\section*{Where the eight-flavour flat band turns Mott insulating: a slave-spin calculation and its repair}

\subsection*{Model and conventions}

I want the critical interaction of a lattice model with $N$ degenerate flavours per cell at integer filling $n$, where $0<n<N$. The application is a model of the twisted-bilayer-graphene kind: each moir\'e cell carries $N=8$ flavours, which I label by two spins, two valleys and two flat bands. All eight share one hopping matrix, and the interaction depends on the total charge of a cell alone. These are premises of the model. The Hamiltonian is
\begin{equation}
H=-\sum_{i\neq j}\sum_{\alpha=1}^{N}t_{ij}\,d^\dagger_{i\alpha}d_{j\alpha}
+\frac{U}{2}\sum_i (Q_i-n)^2 ,\qquad Q_i=\sum_\alpha d^\dagger_{i\alpha}d_{i\alpha}.
\label{eq:H}
\end{equation}
With this convention, moving one electron between two cells that both hold $n$ costs $U$. I write $\nu=n/N$ for the filling per flavour, and $e$ for the kinetic energy per cell and per flavour at $U=0$. Since $t_{ii}=0$, the band average is zero, so a partly filled band of non-zero width has $e<0$.

In the slave-spin representation each flavour gets a fermion $f_\alpha$ and a spin $1/2$. Spin up means occupied, spin down means empty, and the constraint is $S^z_\alpha+\tfrac12=f^\dagger_\alpha f_\alpha$. The electron operator becomes
\begin{equation}
d_\alpha=f_\alpha O_\alpha,\qquad O_\alpha=S^-_\alpha+c\,S^+_\alpha ,\qquad c\ge 0 .
\label{eq:O}
\end{equation}

The mean-field scheme rests on four premises: the state is a product of a fermion state and one spin state per cell; the constraint holds on average; all cells are equivalent; and all flavours are equivalent. Then $\langle O^\dagger_{i\alpha}O_{j\alpha}\rangle=Z$ for $i\ne j$, with $Z=|\langle O_\alpha\rangle|^2$, and the energy per cell is
\begin{equation}
E=-N|e|\,Z+\frac U2\,\big\langle (Q-n)^2\big\rangle ,\qquad \langle Q\rangle=n .
\label{eq:E}
\end{equation}
Here $Q=\sum_\alpha(S^z_\alpha+\tfrac12)$ acts on the spins. The insulating state has charge $n$ in every cell, so $Z=0$ and $E=0$. I call $U_c$ the interaction at which this state loses its stability against a small $Z$.

\subsection*{First attempt (wrong away from half filling)}

This section contains an error, and its final formula is wrong for $n\neq N/2$.

I set $c=1$, so that the hopping operator is the simple Hermitian operator
\begin{equation}
O_\alpha=S^-_\alpha+S^+_\alpha=2S^x_\alpha .
\label{eq:faulty}
\end{equation}
Near the transition I keep the charges $n$ and $n\pm1$. Let $|m\rangle$ be the flavour-symmetric spin state with charge $m$, and let
\begin{equation}
|\psi\rangle=\sqrt{1-2a^2}\,|n\rangle+a\,|n+1\rangle+a\,|n-1\rangle .
\label{eq:psi}
\end{equation}
The equal amplitudes ensure $\langle Q\rangle=n$. With $J^-=\sum_\alpha S^-_\alpha$, the two matrix elements I need are
\begin{equation}
p=\langle n|J^-|n+1\rangle=\sqrt{(n+1)(N-n)},\qquad
q=\langle n-1|J^-|n\rangle=\sqrt{n(N-n+1)} .
\label{eq:pq}
\end{equation}
Hence $\langle S^-_\alpha\rangle=a\sqrt{1-2a^2}\,(p+q)/N$. With $c=1$ the expectation value of $O_\alpha$ is twice this, and to order $a^2$
\begin{equation}
E=a^2\left[U-\frac{4|e|}{N}(p+q)^2\right].
\end{equation}
The bracket vanishes at
\begin{equation}
\widetilde U_c=\frac{4|e|}{N}\left[\sqrt{(n+1)(N-n)}+\sqrt{n(N-n+1)}\right]^2
\qquad\text{(wrong for } n\ne N/2).
\label{eq:wrong}
\end{equation}

I then checked half filling. For $M$ orbitals with two spins, $N=2M$ and $n=M$, and the formula gives $8(M+1)|e|$. For $M=1$ this is $16|e|$, the Brinkman--Rice value when $e$ is counted per spin. The formula is also unchanged under $n\to N-n$ at fixed $e$, since this exchanges $p$ and $q$. I took these two agreements as confirmation.

\subsection*{The symptom}

The check that exposes the error is $U=0$. There the Hamiltonian is quadratic, $d$ itself is the quasiparticle, and $Z$ must be 1. The mean-field energy at $U=0$ is $-N|e|Z$, so the spins choose the largest $Z$ that the filling permits. For one spin $1/2$,
\begin{equation}
|\langle S^-_\alpha\rangle|^2=\langle S^x_\alpha\rangle^2+\langle S^y_\alpha\rangle^2
\le \frac14-\langle S^z_\alpha\rangle^2=\nu(1-\nu),
\label{eq:bound}
\end{equation}
because $\langle S^z_\alpha\rangle=\nu-\tfrac12$ and the spin expectation vector has length at most $\tfrac12$. The product over flavours of $\sqrt{\nu}\,|{\uparrow}\rangle+\sqrt{1-\nu}\,|{\downarrow}\rangle$ reaches the bound. With $c=1$ the free problem therefore has
\begin{equation}
Z(U=0)=4\nu(1-\nu),
\end{equation}
which equals 1 at $\nu=\tfrac12$ and is smaller at every other filling. In the eight-flavour model at $n=1$ it is $7/16$. My scheme removed more than half of the quasiparticle weight from electrons that do not interact.

This also explains why my two checks were blind. At half filling the factor $4\nu(1-\nu)$ is 1. Under $n\to N-n$ it does not change, so it passes the particle--hole test with its error intact. For $N=2$ the sole integer filling between empty and full is $n=1$, which is half filling again.

A second symptom appears at large $N$. I fix $n=1$ and the total kinetic energy $K=N|e|$. Then $(p+q)^2$ grows as $(1+\sqrt2)^2N$, and (\ref{eq:wrong}) gives $\widetilde U_c/K\to0$. The number of flavours would drive the critical interaction to zero while the kinetic energy that opposes localisation stays the same.

\subsection*{The faulty line}

The faulty line is (\ref{eq:faulty}). Its choice $c=1$ is legitimate as an operator identity. The physical states of one flavour are $|f{=}1,\uparrow\rangle$ and $|f{=}0,\downarrow\rangle$. On the first, $S^+$ gives zero; on the second, $f$ gives zero. So $f\,S^+$ annihilates both, and $f\,O$ acts on the physical states in the same way for every $c$. The exact constraint leaves $c$ free.

The mean-field state satisfies the constraint on average. It has components outside the physical space, and there the term $cS^+$ contributes. The value of $Z$ then depends on $c$, and $c$ must be fixed by a condition on the mean-field theory itself. I had let the convenience of a Hermitian operator fix it. The condition it has to meet is $Z=1$ at $U=0$.

\subsection*{The mended derivation}

\paragraph{Normalisation.} For $c\ge0$ we have $|\langle O_\alpha\rangle|\le(1+c)|\langle S^-_\alpha\rangle|$, with equality when $\langle S^-_\alpha\rangle$ is real. Together with (\ref{eq:bound}) this gives $Z(U=0)=(1+c)^2\nu(1-\nu)$. Setting it to 1 yields
\begin{equation}
c=\frac{1}{\sqrt{\nu(1-\nu)}}-1 .
\label{eq:c}
\end{equation}
At $\nu=\tfrac12$ this is $c=1$. Elsewhere $c>1$, since $\nu(1-\nu)<\tfrac14$. I keep this $c$ fixed at given $\nu$ when $U$ is turned on.

\paragraph{Best spin states.} The restriction to symmetric states needs a reason, because the sector with charge $n$ contains many states and all have $E=0$. Equivalent flavours give $\langle S^-_\alpha\rangle=\langle J^-\rangle/N$. In a multiplet of total spin $J$, the operator $J^-$ takes charge $m$ to $m-1$ with the factor
\begin{equation}
\sqrt{J(J+1)-\mu(\mu-1)},\qquad \mu=m-\frac N2 ,
\end{equation}
which grows with $J$. The largest spin is $J=N/2$, the flavour-symmetric multiplet, and there the factor is $\sqrt{m(N-m+1)}$. For given weights of the charge sectors, the symmetric states with real non-negative amplitudes thus give the largest $Z$ at the same interaction energy. Setting $m=n+1$ and $m=n$ reproduces (\ref{eq:pq}).

\paragraph{Order counting.} Let $a$ be the scale of the amplitudes on $n\pm1$ and $r$ that on charges further away. The latter cost at least $2Ur^2$. They change $\langle J^-\rangle$ by terms of order $ar$ and $r^2$, hence $Z$ by terms of order $a^2r$, $ar^2$ and higher. The minimum has $r$ of order $a^2$, and the energy changes at order $a^4$. The condition $\langle Q\rangle=n$ makes the weights on $n+1$ and $n-1$ equal up to order $a^4$. So (\ref{eq:psi}) suffices for the coefficient of $a^2$.

\paragraph{Expansion.} Now $\langle O_\alpha\rangle=(1+c)\,a\sqrt{1-2a^2}\,(p+q)/N$ and $\langle(Q-n)^2\rangle=2a^2$. Inserting both in (\ref{eq:E}) gives, for the state (\ref{eq:psi}),
\begin{equation}
E(a)=a^2\left[U-\frac{|e|(1+c)^2(p+q)^2}{N}\,(1-2a^2)\right].
\label{eq:Ea}
\end{equation}
With $(1+c)^2=N^2/[n(N-n)]$ the coefficient of $a^2$ changes sign at
\begin{equation}
\boxed{\;U_c=\frac{N|e|}{n(N-n)}\left[\sqrt{(n+1)(N-n)}+\sqrt{n(N-n+1)}\right]^2\;}
\label{eq:Uc}
\end{equation}
For $U<U_c$ a small admixture of $n\pm1$ lowers the energy below that of the insulating state; for $U>U_c$ it raises it.

\paragraph{Checks.} At half filling of $M$ orbitals I recover $U_c=8(M+1)|e|$. At $n=1$ and large $N$ the ratio $U_c/K$ tends to $(1+\sqrt2)^2=3+2\sqrt2$, so the unphysical collapse is gone.

Minimising (\ref{eq:Ea}) for $U<U_c$ gives
\begin{equation}
a^2=\frac14\left(1-\frac{U}{U_c}\right),\quad
E=-\frac{U_c}{8}\left(1-\frac{U}{U_c}\right)^2,\quad
Z=\frac{U_c}{8N|e|}\left(1-\frac{U^2}{U_c^2}\right).
\label{eq:min}
\end{equation}
For $N=2$ and $n=1$ the charges 0, 1 and 2 are all there are, and $U_c=16|e|$. Then $Z=1-(U/U_c)^2$, which is 1 at $U=0$. For larger $N$, (\ref{eq:min}) describes a trial state, and its $E$ is an upper bound on the mean-field minimum.

\paragraph{A check by diagonalisation.} I also want a route that does not presuppose equal amplitudes. For real $o=\langle O_\alpha\rangle$, $-o^2$ is the minimum over $x$ of $x^2-2xo$. The energy is then $N|e|x^2$ plus the expectation value of
\begin{equation}
h(x)=\frac U2(Q-n)^2-\lambda(Q-n)-2x|e|(1+c)J^x ,
\label{eq:h}
\end{equation}
where $\lambda$ enforces $\langle Q\rangle=n$. Second-order perturbation theory in $x$ gives the lowest eigenvalue
\begin{equation}
-x^2|e|^2(1+c)^2\left[\frac{p^2}{U/2-\lambda}+\frac{q^2}{U/2+\lambda}\right],
\qquad \lambda=\frac U2\,\frac{q-p}{q+p},
\end{equation}
where $\lambda$ follows from stationarity. The bracket becomes $(p+q)^2/U$, so the total is $N|e|x^2(1-U_c/U)$. It changes sign at the same $U_c$. Since $p^2-q^2=N-2n$, the multiplier $\lambda$ differs from zero away from half filling and must be kept.

For $N=8$, $n=1$ and $U=U_c$ I diagonalised the full $9\times9$ matrix of (\ref{eq:h}) at $x=1/100$. The lowest eigenvalue is $-7.9998\,|e|x^2$, against $-8|e|x^2$ from the expansion.

\subsection*{Size of the error in the eight-flavour flat band}

Dividing (\ref{eq:wrong}) by (\ref{eq:Uc}) removes the matrix elements and the kinetic energy:
\begin{equation}
\frac{\widetilde U_c}{U_c}=4\nu(1-\nu),\qquad
\frac{U_c-\widetilde U_c}{U_c}=(1-2\nu)^2 .
\label{eq:ratio}
\end{equation}
The relative error is thus independent of the band shape. It is the factor by which $c=1$ had reduced $Z$ at $U=0$: the hopping energy was scaled down, the interaction energy was not, and the balance moved in proportion.

For energies I need $e$. I assume a rectangular density of states of full width $W=10$ meV for each flavour. Filling it from the bottom gives
\begin{equation}
e=\int_{-W/2}^{-W/2+\nu W}\frac{\varepsilon\,d\varepsilon}{W}=-\frac W2\,\nu(1-\nu),
\qquad U_c=\frac{W}{2N}(p+q)^2 .
\end{equation}
The factor $\nu(1-\nu)$ in $|e|$ cancels the one from the normalisation. With $c=1$ it survives and depresses $\widetilde U_c$ towards low filling. The model values are:

\begin{center}
\begin{tabular}{ccccc}
$n$ & $|e|$ (meV) & $\widetilde U_c$, wrong (meV) & $U_c$ (meV) & relative shortfall\\
\hline
1 & 0.547 & 11.8 & 27.0 & $9/16$\\
2 & 0.938 & 29.9 & 39.8 & $1/4$\\
3 & 1.17 & 44.5 & 47.5 & $1/16$\\
4 & 1.25 & 50 & 50 & 0
\end{tabular}
\end{center}

The rectangular band is symmetric, so fillings 5, 6 and 7 repeat the rows for 3, 2 and 1.

The slip also distorts the comparison between fillings. The correct ratio of $U_c$ at $n=1$ to that at $n=4$ is 0.540; with $c=1$ it came out as 0.236.

The error can reverse a verdict. I assume an interaction $U=20$ meV. At $n=1$ this lies above $\widetilde U_c$ and below $U_c$. The first attempt declares the insulating state stable. The corrected theory has it unstable: the trial state (\ref{eq:min}) lies 0.226 meV per cell below it, with $Z=0.347$. At $n=2$, 3 and 4 the same $U$ is below both values, and the two calculations agree that the insulating state is unstable. In this model the wrong normalisation therefore produces a spurious Mott insulator at one electron, and by symmetry at one hole, per cell.

The reversed verdict at $n=1$ can be read from the energy of the trial state (\ref{eq:psi}), plotted here against its amplitude $a$ for both choices of $c$, with $N=8$, $W=10$ meV and $U=20$ meV held fixed. With $c=1$ the energy rises from the insulating value $E=0$ as soon as charges $n\pm1$ are admixed. With $c$ from (\ref{eq:c}) it first falls, to a minimum at $a=0.254$, so the insulating state is unstable.

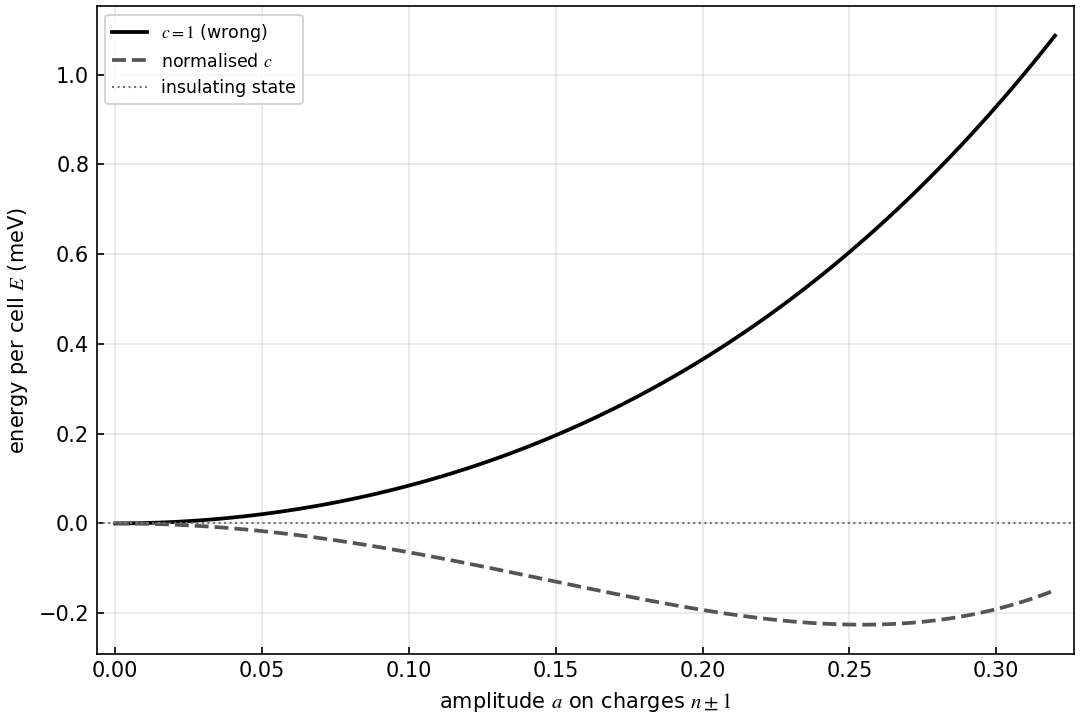

